\section*{Square against triangular vortex lattice: a false bound and its repair}

\textbf{Problem.} Find the free-energy difference between square and triangular vortex lattices in a clean cubic superconductor, taken as a model for V$_3$Si. The attempt in Part 1 is wrong.

\textbf{Premises.} Take weak-coupling isotropic singlet pairing and an inversion-symmetric Fermi surface with velocity $\mathbf v$, density of states $N_0$ per spin and state-weighted average $\langle\cdot\rangle$. An overbar is a volume average, $\omega=(2n+1)\pi k_BT$, $\tau=\ln(T_c/T)$ and $L=\frac{\hbar}{2}\mathbf v\cdot(\nabla+2ie\mathbf A/\hbar)$ with $e>0$. The propagators obey $g=\sqrt{1-ff^\dagger}$ and $f^\dagger(\mathbf v)=f(-\mathbf v)^*$. Relative to the normal state at equal mean induction, Eilenberger's free-energy density is
\begin{equation}\label{eq:omega}
\Omega=\Omega_B+N_0\Big\{-\tau\overline{|\Delta|^2}+2\pi k_BT\sum_{\omega>0}\Big[\frac{\overline{|\Delta|^2}}{\omega}+W\Big]\Big\},
\end{equation}
\begin{equation}\label{eq:W}
W=\overline{\Big\langle-\Delta^*f-\Delta f^\dagger+2\omega(1-g)+\frac{f^\dagger Lf-fL^*f^\dagger}{1+g}\Big\rangle},
\end{equation}
with field energy $\Omega_B=\overline{(\mathbf B-\overline{\mathbf B})^2}/2\mu_0$. Varying $f^\dagger$ and $f$ gives the Eilenberger equations
\begin{equation}\label{eq:eil}
(\omega+L)f=\Delta g,\qquad(\omega-L^*)f^\dagger=\Delta^*g.
\end{equation}

For the lattices let $0<\tau\ll1$, count $|\Delta|^2$ and $L^2$ as of order $\tau$, and keep $\Omega$ to order $\tau^2$. Take $\mathbf B$ uniform along a cube axis, so $\Omega_B=0$, and $\Delta$ in the lowest Landau level with one flux quantum per cell. With $d=\overline{|\Delta|^2}$, Abrikosov's ratios $\beta=\overline{|\Delta|^4}/d^2$ are sums over all integers $j,k$:
\begin{equation}
\beta_{\rm sq}=\sum e^{-\pi(j^2+k^2)}=1.1803,\qquad
\beta_{\rm tr}=\sum e^{-2\pi(j^2+jk+k^2)/\sqrt3}=1.1596.
\end{equation}

\subsection*{1. Wrong attempt}

``The solution of \eqref{eq:eil} minimises $W$, so any trial function gives an upper bound. Try $f=e^{i\arg\Delta}\sin\theta$, $g=\cos\theta$, independent of $\mathbf v$. The gradient term is odd in $\mathbf v$ and averages to zero. The rest, $-2|\Delta|\sin\theta+2\omega(1-\cos\theta)$, is least at $\tan\theta=|\Delta|/\omega$, so
\begin{equation}\label{eq:false}
W\le2\,\overline{\big(\omega-\sqrt{\omega^2+|\Delta|^2}\big)}.\qquad\text{(wrong)}
\end{equation}
Expanding gives $\Omega\le N_0(-\tau d+K\beta d^2/4)$, where
\begin{equation}
K=2\pi k_BT\sum_{\omega>0}\omega^{-3}=\frac{7\zeta(3)}{4\pi^2k_B^2T^2}.
\end{equation}
Minimising over $d$ and taking the best bounds as the energies,
\begin{equation}\label{eq:wrong}
\Omega\le-\frac{N_0\tau^2}{K\beta},\qquad
\Omega_{\rm sq}-\Omega_{\rm tr}=\frac{N_0\tau^2}{K}\Big(\frac1{\beta_{\rm tr}}-\frac1{\beta_{\rm sq}}\Big).\qquad\text{(wrong)}
\end{equation}
Both lattices therefore lie below the normal state.''

\subsection*{2. The symptom}

Equation \eqref{eq:wrong} contains neither $B$ nor $\mathbf v$. It would make the lattice stable at every field, leaving no upper critical field.

A solvable case breaks the bound directly. Take $\mathbf A=0$ and $\Delta=\Delta_0e^{i\mathbf q\cdot\mathbf r}$ with small real $\Delta_0$ and $\mathbf q\ne0$. Then $L$ acts as $i\kappa$, with $\kappa=\hbar\mathbf v\cdot\mathbf q/2$, and the linearised \eqref{eq:eil} gives $f=\Delta/(\omega+i\kappa)$. To order $\Delta_0^2$,
\begin{equation}
W=-\Delta_0^2\Big\langle\frac{\omega}{\omega^2+\kappa^2}\Big\rangle>-\frac{\Delta_0^2}{\omega}.
\end{equation}
The true value lies above its supposed upper bound.

\subsection*{3. The faulty line}

The fault is the inequality \eqref{eq:false}: equations \eqref{eq:eil} make $W$ stationary, not minimal. In the same example write $f=(s+ip)e^{i\mathbf q\cdot\mathbf r}$, with real $s$ even and real $p$ odd in $\mathbf v$. Then $f^\dagger=(s+ip)e^{-i\mathbf q\cdot\mathbf r}$, and to second order
\begin{equation}
W=\big\langle-2\Delta_0s+\omega(s^2-p^2)-2\kappa sp\big\rangle.
\end{equation}
This is a saddle, curving upward in $s$ and downward in $p$. The solution has $p=-\kappa s/\omega$, a \emph{maximum} at fixed $s$. Setting $p=0$, as the trial function does, lowers $W$ by $\langle\kappa^2s^2\rangle/\omega$ and discards the cost of the superflow.

\subsection*{4. Mended derivation}

At fixed $\mathbf A$, let $f_\lambda,f_\lambda^\dagger$ solve \eqref{eq:eil} with $\lambda\Delta$ in place of $\Delta$, on the branch continuous from $f_0=f_0^\dagger=0$. Let $W_\lambda$ be the corresponding value of \eqref{eq:W}, so $W_0=0$. Stationarity removes the terms in $\partial_\lambda f_\lambda$ and $\partial_\lambda f_\lambda^\dagger$, leaving
\begin{equation}
\frac{dW_\lambda}{d\lambda}=-\overline{\langle\Delta^*f_\lambda+\Delta f_\lambda^\dagger\rangle}.
\end{equation}
Integrating and inserting in \eqref{eq:omega},
\begin{equation}\label{eq:result}
\Omega=\Omega_B+N_0\Big\{\overline{|\Delta|^2}\ln\frac{T}{T_c}+2\pi k_BT\sum_{\omega>0}\Big[\frac{\overline{|\Delta|^2}}{\omega}-\int_0^1d\lambda\,\overline{\langle\Delta^*f_\lambda+\Delta f_\lambda^\dagger\rangle}\Big]\Big\}.
\end{equation}
By the same stationarity, varying $\Delta^*$ in $W$ leaves $-\langle f_1\rangle$. Hence \eqref{eq:result} is stationary when the gap equation holds:
\begin{equation}
\tau\Delta=2\pi k_BT\sum_{\omega>0}\Big(\frac{\Delta}{\omega}-\langle f_1\rangle\Big).
\end{equation}
For uniform real $\Delta$ and $\mathbf A=0$, $f_\lambda=\lambda\Delta/\sqrt{\omega^2+\lambda^2\Delta^2}$, and the square bracket in \eqref{eq:result} becomes $2(\omega-\sqrt{\omega^2+\Delta^2})+\Delta^2/\omega$. The attempt thus applied the bulk energy point by point.

For the lattices, iterating \eqref{eq:eil} gives
\begin{equation}
f_\lambda=\lambda\Big(\frac1\omega-\frac{L}{\omega^2}+\frac{L^2}{\omega^3}\Big)\Delta-\frac{\lambda^3|\Delta|^2\Delta}{2\omega^3}.
\end{equation}
The term linear in $L$ averages to zero, $L$ is anti-Hermitian, and $\lambda$ and $\lambda^3$ integrate to $1/2$ and $1/4$. Therefore
\begin{equation}
\Omega=N_0\Big[-\tau d+K\,\overline{\langle|L\Delta|^2\rangle}+\frac{K\beta d^2}{4}\Big].
\end{equation}
Cubic symmetry gives $\langle v_iv_j\rangle=\langle v^2\rangle\delta_{ij}/3$, and the lowest Landau level has $\overline{|(\nabla+2ie\mathbf A/\hbar)\Delta|^2}=2eBd/\hbar$. So $\overline{\langle|L\Delta|^2\rangle}=\hbar eB\langle v^2\rangle d/6$ and
\begin{equation}
\Omega=N_0\Big[-\tau(1-b)d+\frac{K\beta d^2}{4}\Big],\qquad
b=\frac{B}{B_{c2}},\qquad B_{c2}=\frac{6\tau}{K\hbar e\langle v^2\rangle}.
\end{equation}
For $b\ge1$ the minimum is the normal state, $d=0$, which restores the upper critical field. For $b<1$ it lies at $d=2\tau(1-b)/K\beta$, giving
\begin{equation}\label{eq:right}
\Omega=-\frac{N_0\tau^2(1-b)^2}{K\beta},\qquad
\Omega_{\rm sq}-\Omega_{\rm tr}=\frac{N_0\tau^2(1-b)^2}{K}\Big(\frac1{\beta_{\rm tr}}-\frac1{\beta_{\rm sq}}\Big).
\end{equation}

\subsection*{5. Size of the error}

Use the V$_3$Si lattice constant $a$ = 4.7243 \AA{} (compiled value, listed by Zeng 2023). Assume $T_c$ = 15 K, $\langle v^2\rangle^{1/2}$ = 100 km/s and $N_0a^3$ = 10 eV$^{-1}$; the results are the model's, not the material's. At $T$ = 14 K, $\tau$ = 0.0690 and $B_{c2}$ = 0.429 T. For $b$ = 0.9 the energy densities, in J/m$^3$, are:

\begin{center}
\begin{tabular}{lccc}
 & $\Omega_{\rm tr}$ & $\Omega_{\rm sq}$ & $\Omega_{\rm sq}-\Omega_{\rm tr}$\\
\hline
Wrong, \eqref{eq:wrong} & $-425.9$ & $-418.4$ & $7.5$\\
Mended, \eqref{eq:right} & $-4.259$ & $-4.184$ & $0.075$
\end{tabular}
\end{center}

The supposed upper bound on $\Omega_{\rm tr}$ lies 422 J/m$^3$ below the mended value. The triangular lattice is lower in both rows, because at this order the omitted term rescales both energies equally. The attempt overestimates the difference between the lattices by the factor $(1-b)^{-2}$ = 100.

Restoring the cost of the superflow turns \eqref{eq:wrong} into \eqref{eq:right}, and the figure shows both values of $\Omega_{\rm sq}-\Omega_{\rm tr}$ against $b$ at $T$ = 14 K, with the same model parameters and $\Delta$ kept in the lowest Landau level. The wrong difference stays at 7.5 J/m$^3$ at every field, even above $B_{c2}$, where no lattice exists. The mended one falls as $(1-b)^2$ and vanishes at $b=1$, where both lattices give way to the normal state.

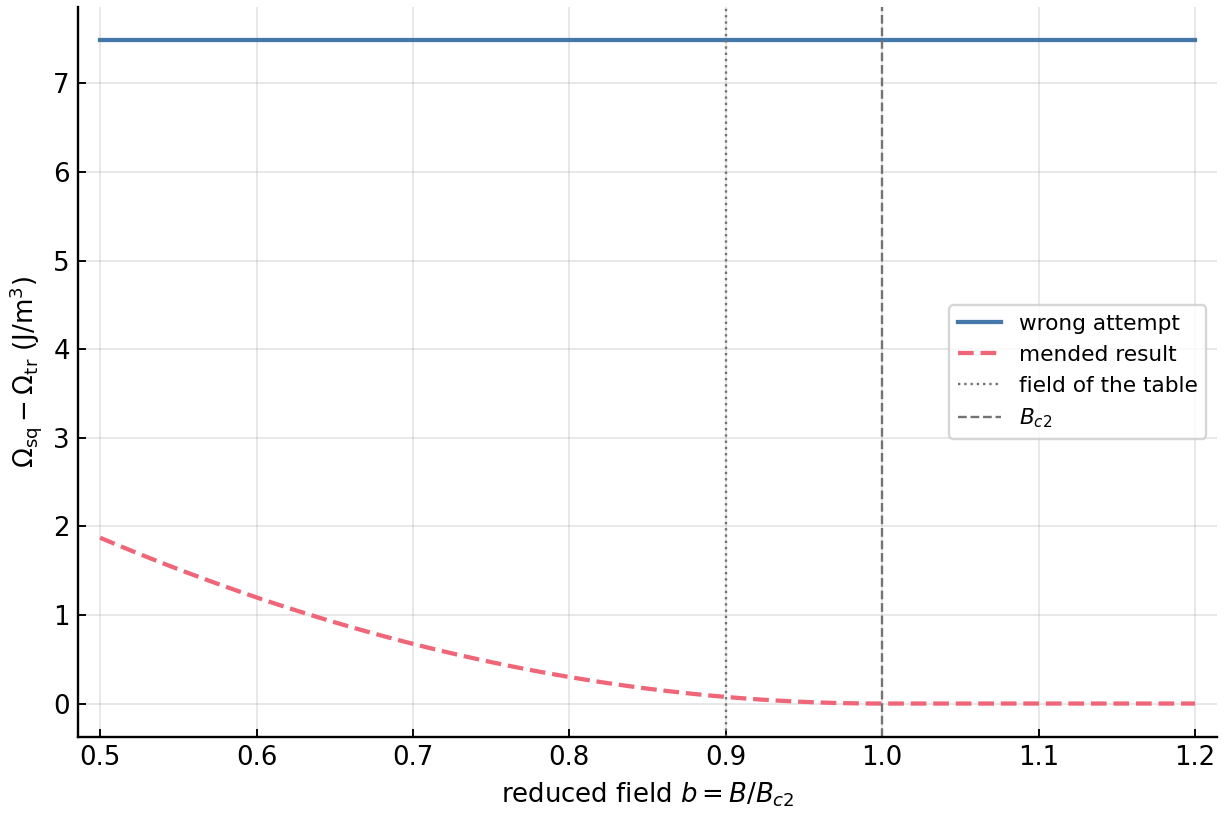

